# Yield penalty of blind partitioning under clustered defects

**Conventions**

- A planar die has area $A$. The stacked version has $N$ tiers of area $A/N$ each, so both versions use silicon area $A$ per device.
- $D$ is the mean number of killer defects per unit area, the same for both versions. The mean number per device is $\lambda = DA$.
- The local defect density is $DG$. The random factor $G>0$ has mean 1 and follows the gamma density
$$p(g)=\frac{\alpha^\alpha}{\Gamma(\alpha)}\,g^{\alpha-1}e^{-\alpha g},\qquad \alpha>0,$$
whose variance is $1/\alpha$. Small $\alpha$ means strong clustering.
- $G$ is constant over any region of area $A$ on a wafer. Given $G$, defects fall as a Poisson process.
- The $N$ tiers of a stack come from different wafers with independent values of $G$.
- A device works if none of its silicon holds a killer defect. There is no redundancy. Bonding and through-silicon vias are flawless and take no area.
- *Blind* means that no tier is tested before bonding.

Problem 4 replaces the gamma density, and Problem 7 replaces the constancy of $G$. All else holds throughout.

## Problem 1. Yield of one piece of silicon

Find the probability $Y(a)$ that a piece of area $a\le A$ has no killer defect. Write down the planar yield.

**Solution.** Given $G=g$, the number of defects on the piece is Poisson with mean $Dag$. The chance of none is $e^{-Dag}$. Average over $g$:

$$Y(a)=\frac{\alpha^\alpha}{\Gamma(\alpha)}\int_0^\infty g^{\alpha-1}e^{-(\alpha+Da)g}\,dg .$$

Substitute $t=(\alpha+Da)g$. The integral becomes $\Gamma(\alpha)/(\alpha+Da)^\alpha$, so

$$Y(a)=\left(1+\frac{Da}{\alpha}\right)^{-\alpha}.$$

The planar die has $a=A$:

$$Y_p=\left(1+\frac{\lambda}{\alpha}\right)^{-\alpha}.$$

The exponent is $-\alpha$ for every $a\le A$, because one value of $G$ covers the whole piece whatever its size.

## Problem 2. What $\alpha$ does to the defect count

Let $K$ be the number of killer defects on a planar die. Find its mean and variance. Then find the mean number of defects on a die that fails.

**Solution.** Given $G$, $K$ is Poisson with mean $\lambda G$. Hence

$$E[K\mid G]=\lambda G,\qquad E[K^2\mid G]=\lambda G+\lambda^2G^2 .$$

With $E[G]=1$ and $E[G^2]=1+1/\alpha$,

$$E[K]=\lambda,\qquad \operatorname{Var}K=\lambda+\lambda^2\left(1+\frac1\alpha\right)-\lambda^2=\lambda+\frac{\lambda^2}{\alpha}.$$

The first term is the Poisson variance. The second is the excess due to clustering.

Working dies contribute nothing to the mean, so $\lambda=(1-Y_p)\,E[K\mid K\ge1]$ and

$$E[K\mid K\ge 1]=\frac{\lambda}{1-Y_p}.$$

At fixed $\lambda$, a higher yield goes with more defects per failed die. Defects that share a die kill one device between them.

## Problem 3. The blind stack

Find the yield $Y_s$ of a blind stack of $N$ tiers. Find the distribution of its total defect count and compare it with that of the planar die.

**Solution.** *Yield.* Each tier has area $A/N$. By Problem 1 its yield is

$$y=\left(1+\frac{\lambda}{N\alpha}\right)^{-\alpha}.$$

The tiers have independent $G$, and the stack works if all $N$ tiers do. The probabilities multiply:

$$\boxed{Y_s=y^N=\left(1+\frac{DA}{N\alpha}\right)^{-N\alpha}}$$

*Count.* Use the generating function $E[s^K]$ with $0\le s\le1$. For a Poisson count of mean $\lambda G$,

$$E[s^K\mid G]=e^{-\lambda(1-s)G}.$$

This is the exponential of Problem 1 with $Da$ replaced by $\lambda(1-s)$. The planar die therefore has

$$E[s^K]=\left(1+\frac{\lambda(1-s)}{\alpha}\right)^{-\alpha}.$$

A tier has $\lambda/N$ in place of $\lambda$. The generating function of a sum of independent counts is the product of theirs, so the stack has

$$E[s^K]=\left(1+\frac{\lambda(1-s)}{N\alpha}\right)^{-N\alpha}.$$

This is the planar form with $\alpha$ replaced by $N\alpha$. By Problem 2 the stack's count has mean $\lambda$ and variance

$$\operatorname{Var}K=\lambda+\frac{\lambda^2}{N\alpha}.$$

Stacking leaves the mean number of defects per device unchanged and divides the clustering excess by $N$. The stack averages the density over $N$ wafers.

## Problem 4. Why averaging costs yield

Let $G$ now have any distribution on $g\ge0$ that is not concentrated on one value. Take $\lambda>0$ and $N\ge2$.

(a) Show that $Y_s<Y_p$.

(b) For $N=2$, express $Y_p-Y_s$ as a variance.

(c) Evaluate the case in which half of the wafers have $G=0$ and half have $G=2$.

**Solution.** (a) Let $Z=e^{-\lambda G/N}$. This is the yield of one tier area at given $G$.

- In the planar die, all $N$ parts share one $G$: $Y_p=E[Z^N]$.
- In the stack, each tier has its own $G$: $Y_s=(E[Z])^N$.

For $N\ge2$ the function $t^N$ is strictly convex on $t\ge0$, and $Z$ is not constant. Jensen's inequality gives $E[Z^N]>(E[Z])^N$, which is the claim.

(b) For $N=2$,

$$Y_p-Y_s=E[Z^2]-(E[Z])^2=\operatorname{Var}Z .$$

The penalty in absolute yield equals the variance of the half-die yield from wafer to wafer.

(c) Put $q=e^{-\lambda}$. A half die has $Z=1$ on a clean wafer and $Z=q$ on a dirty one. Then

$$Y_p=\frac{1+q^2}{2},\qquad Y_s=\left(\frac{1+q}{2}\right)^2,\qquad Y_p-Y_s=\left(\frac{1-q}{2}\right)^2 .$$

For large $\lambda$, $q\to0$. The planar yield tends to $1/2$, since every die on a clean wafer works. The stack yield tends to $1/4$, since both tiers must come from clean wafers. Half of the stacks join a clean tier to a dirty one and lose the clean tier.

## Problem 5. Size of the penalty and the number of tiers

Return to the gamma density and write $x=\lambda/\alpha>0$.

(a) Prove $Y_s<Y_p$ for $N\ge2$ directly from the formulas.

(b) Simplify $Y_s/Y_p$ for $N=2$.

(c) Show that $Y_s$ falls as $N$ grows at fixed $\lambda$ and $\alpha$, and find its limit.

**Solution.** (a) Expand the binomial:

$$\left(1+\frac xN\right)^N=1+x+\sum_{k=2}^{N}\binom Nk\left(\frac xN\right)^k>1+x .$$

Raising both sides to the power $-\alpha$ reverses the inequality: $Y_s<Y_p$.

(b) For $N=2$, $(1+x/2)^2=1+x+x^2/4$. Hence

$$\frac{Y_s}{Y_p}=\left(\frac{1+x}{(1+x/2)^2}\right)^{\alpha}=\left(1+\frac{x^2}{4(1+x)}\right)^{-\alpha}.$$

The fraction $x^2/(1+x)$ has derivative $x(2+x)/(1+x)^2>0$. At fixed $\alpha$ the ratio therefore falls steadily as the defect density rises.

(c) Write $Y_s=e^{-\alpha h}$ with $h(N)=N\ln(1+x/N)$ and treat $N$ as continuous. With $u=x/N$,

$$h'(N)=\ln(1+u)-\frac{u}{1+u}.$$

The right side is zero at $u=0$, and its derivative in $u$ is $u/(1+u)^2>0$. So $h'>0$, and $Y_s$ falls with every added tier. As $N\to\infty$, $h\to x$ and

$$Y_s\to e^{-\alpha x}=e^{-\lambda}.$$

The Poisson yield is the floor. Any number of tiers $N\ge2$ gives

$$e^{-\lambda}<Y_s<Y_p .$$

## Problem 6. The Poisson limit

Hold $\lambda>0$ and $N\ge2$ fixed and let $\alpha\to\infty$. Show that the penalty vanishes, and find how fast.

**Solution.** Take the logarithm of the ratio:

$$\ln\frac{Y_s}{Y_p}=\alpha\ln\left(1+\frac\lambda\alpha\right)-N\alpha\ln\left(1+\frac{\lambda}{N\alpha}\right).$$

Use $\ln(1+v)=v-v^2/2+O(v^3)$ in both terms. The terms linear in $\lambda$ cancel:

$$\ln\frac{Y_s}{Y_p}=-\frac{\lambda^2}{2\alpha}\left(1-\frac1N\right)+O(\alpha^{-2}).$$

The ratio tends to 1, and both yields tend to $e^{-\lambda}$. By Problem 5 the inequality is strict at every finite $\alpha$. For $\lambda>0$ and $N\ge2$ the two yields thus agree in the Poisson limit and at no finite $\alpha$.

To leading order the relative loss grows as the square of the defect number and as the inverse of $\alpha$.

The planar and stack yields all fall toward the Poisson yield $e^{-\lambda}$ as $\alpha$ grows, and the gaps between them close at large $\alpha$. At every $\alpha$ shown, the planar die is highest and the stack of four tiers lies below the stack of two. The curves give $Y_p$ and $Y_s$ against $\alpha$ at fixed $\lambda=$ 1.60.

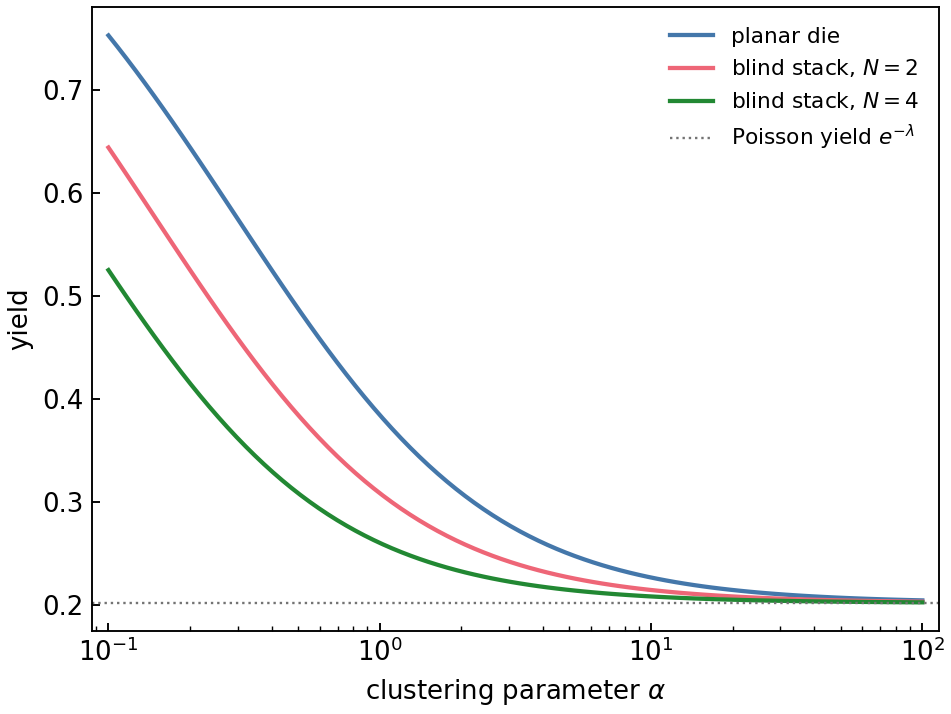

## Problem 7. The range of the clusters matters

Replace the constancy of $G$ over area $A$ by a finer pattern. The die consists of $M$ equal blocks, with $M$ a multiple of $N$. Each block has its own independent gamma factor of mean 1 and shape $\beta$. Each tier takes $M/N$ blocks.

(a) Find the planar and the stack yield.

(b) The mean yield of planar dies of area $A$ is measured at several values of $D$. Can it tell this pattern from the one used before? Which other mean yield can?

**Solution.** (a) A block holds $\lambda/M$ defects on average. By Problem 1 its yield is $(1+\lambda/(M\beta))^{-\beta}$. The blocks are independent, so

$$Y_p=\left(1+\frac{\lambda}{M\beta}\right)^{-M\beta}.$$

A tier has the same base with exponent $-M\beta/N$. The product of $N$ tiers restores the exponent $-M\beta$. Hence $Y_s=Y_p$: the penalty is zero at finite clustering.

Splitting costs yield when it separates parts that shared a density. Here the blocks were independent before the split.

(b) Set $\alpha=M\beta$. The planar yield is then $(1+\lambda/\alpha)^{-\alpha}$ in both patterns, so the mean yield of these dies cannot tell them apart. The mean yield of pieces of area $A/N$ can:

$$y_{\text{wide}}=\left(1+\frac{\lambda}{N\alpha}\right)^{-\alpha},\qquad y_{\text{fine}}=\left(1+\frac{\lambda}{\alpha}\right)^{-\alpha/N}.$$

The $N$th powers of these are $Y_s$ and $Y_p$ of Problem 5, so $y_{\text{wide}}<y_{\text{fine}}$ for $N\ge2$. The boxed formula of Problem 3 needs the wide pattern, in which a tier keeps the full-die value of $\alpha$.

## Problem 8. The worst defect density for two tiers

Return to the wide pattern. Take $N=2$ and $\alpha=2$, so that $x=\lambda/2$. At which $x$ is the absolute penalty $\Delta=Y_p-Y_s$ largest?

**Solution.** The penalty is

$$\Delta(x)=(1+x)^{-2}-\left(1+\frac x2\right)^{-4}.$$

Differentiate:

$$\Delta'(x)=2\left[\left(1+\frac x2\right)^{-5}-(1+x)^{-3}\right].$$

The sign of $\Delta'$ is opposite to that of

$$f(x)=5\ln\left(1+\frac x2\right)-3\ln(1+x),\qquad f'(x)=\frac{2x-1}{(2+x)(1+x)} .$$

From $f(0)=0$, $f$ falls until $x=1/2$ and then rises without bound. It has one positive zero $x^*$. Below it $\Delta$ grows, above it $\Delta$ shrinks. So $x^*$ is the maximum.

Solving $f(x^*)=0$ numerically gives $x^*=$ 1.28, that is $\lambda^*=$ 2.55. The penalty there is 5.41 percentage points. This bounds the absolute penalty for two tiers at $\alpha=2$, whatever the die area and defect density.

## Problem 9. An 800 mm² processor in two tiers

A processor of area 800 mm² is split into two tiers of 400 mm² each. The clustering parameter is $\alpha=2$. The model takes an assumed mean killer defect density $D=$ 0.1 cm⁻².

(a) Find the planar yield, the tier yield and the blind stack yield.

(b) Express the penalty in points, as a relative loss and as silicon area per working device. Wafer edge loss is left out of the model.

(c) Check the penalty against Problem 4, and compare the defects per failed device.

(d) Tabulate the yields for other assumed densities and locate the worst one.

(e) Let every tier be tested perfectly before bonding, and let any good first tier be joined to any good second tier. Find the silicon area per working device over many wafers.

**Solution.** (a) The mean number of killer defects per device is $\lambda=DA=$ 0.800. Then

- planar: $Y_p=(1+\lambda/2)^{-2}$ = 51.0 %
- one tier: $y=(1+\lambda/4)^{-2}$ = 69.4 %
- blind stack: $Y_s=y^2=(1+\lambda/4)^{-4}$ = 48.2 %

The Poisson floor $e^{-\lambda}$ is 44.9 %. The stack lies between the floor and the planar die, as Problem 5 requires.

(b) The penalty is 2.80 percentage points. Relative to the planar yield, 5.48 % of the working devices are lost.

Each device, planar or stacked, uses area $A$. The silicon per working device is $A/Y$:

- planar: 15.7 cm²
- blind stack: 16.6 cm²

The blind split raises silicon use per working device by 5.80 %.

(c) By Problem 4 the penalty is the variance of the half-die yield $Z=e^{-\lambda G/2}$. Integrating $(Z-y)^2$ over the gamma density gives 0.0280, which equals $Y_p-Y_s$. The half-die yield has mean 69.4 % and standard deviation 16.7 percentage points.

By Problem 2, a failed planar die carries 1.63 killer defects on average. The same argument gives 1.55 for a failed stack. The same defects are spread over more failed devices.

(d) All densities in the table are assumed.

| $D$ (cm⁻²) | $\lambda$ | $Y_p$ (%) | $Y_s$ (%) | $Y_p-Y_s$ (points) | $Y_s/Y_p$ |
|---|---|---|---|---|---|
| 0.05 | 0.400 | 69.4 | 68.3 | 1.14 | 0.984 |
| 0.1 | 0.800 | 51.0 | 48.2 | 2.80 | 0.945 |
| 0.2 | 1.60 | 30.9 | 26.0 | 4.83 | 0.843 |
| 0.4 | 3.20 | 14.8 | 9.53 | 5.27 | 0.644 |
| 0.8 | 6.40 | 5.67 | 2.19 | 3.48 | 0.386 |

The absolute penalty passes through a maximum. By Problem 8 it lies at $D^*=2x^*/A=$ 0.319 cm⁻² and amounts to 5.41 points. The ratio $Y_s/Y_p$ keeps falling, as shown in Problem 5.

(e) A fraction $y$ of the sites of either tier is good. Over many independent wafers, the law of large numbers makes the numbers of good first and second tiers equal in proportion. Each pair of sites then yields $y$ working devices in place of $y^2$. The silicon per working device is

$$\frac{A}{y}= \text{ } $$ 11.5 cm².

This is below the planar value, because a tier is smaller than the planar die and so $y>Y_p$. The split itself thus permits a gain. Blind bonding turns it into the loss found in (b).